In a few-level model atom, linearly polarized light should shift the ground state g and the $m=0$ excited state e equally when it has the "magic" photon energy and is polarized along the magnetic field. Suppose a first reading finds e lowered slightly less than g. Either the photon energy is 3.2 meV too low, or the polarization is tilted by 5°. Which control should we change next?

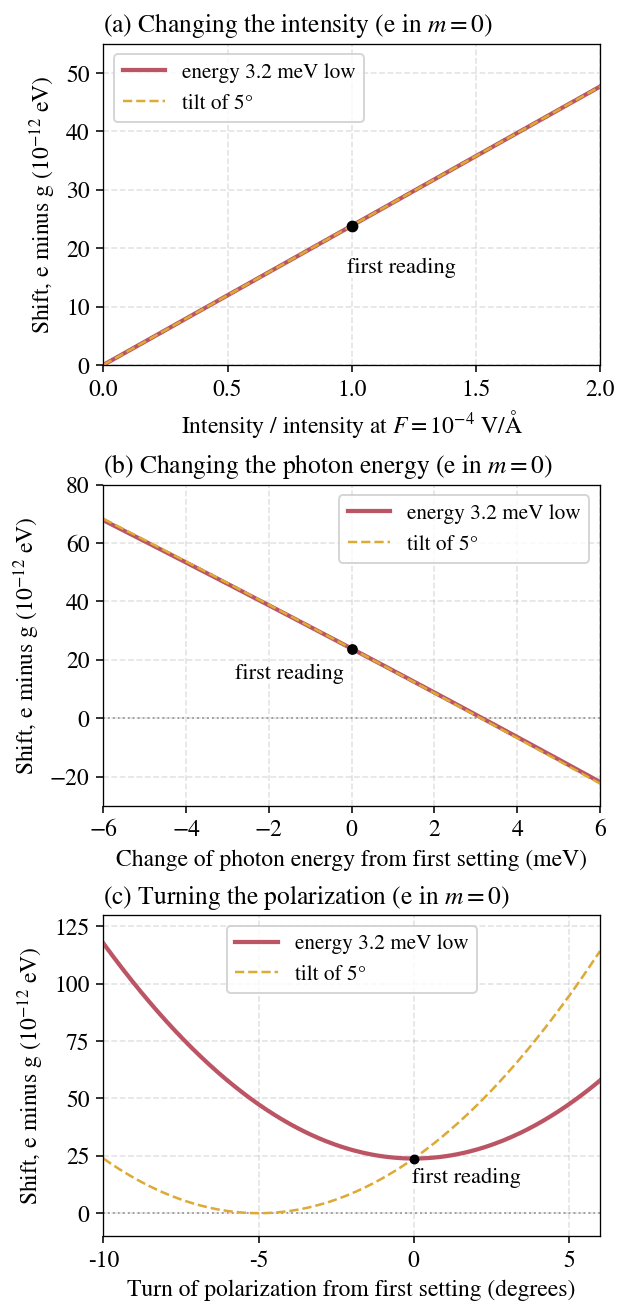

Not intensity or photon energy: in (a) and (b) the two explanations predict practically the same line. Tuning to the zero in (b) would cancel the shift without identifying its cause.

**Measurement.** Hold intensity and photon energy fixed. Turn the polarization by 5° each way from the first setting and subtract the two shifts. Repeat in the perpendicular plane, turning the magnetic field instead.

**Decision.** Panel (c) shows turns in the plane of the tilt. An energy error gives no difference in either plane. A tilt in the plane of turning gives a difference nearly four times the first reading, because the shift grows almost as the square of the angle from the field. A tilt in between shows in both planes.

**If both faults are present.** Scan to the minimum in each plane. Within this model, any shift left is due to photon energy; the slope in (b) converts it to meV.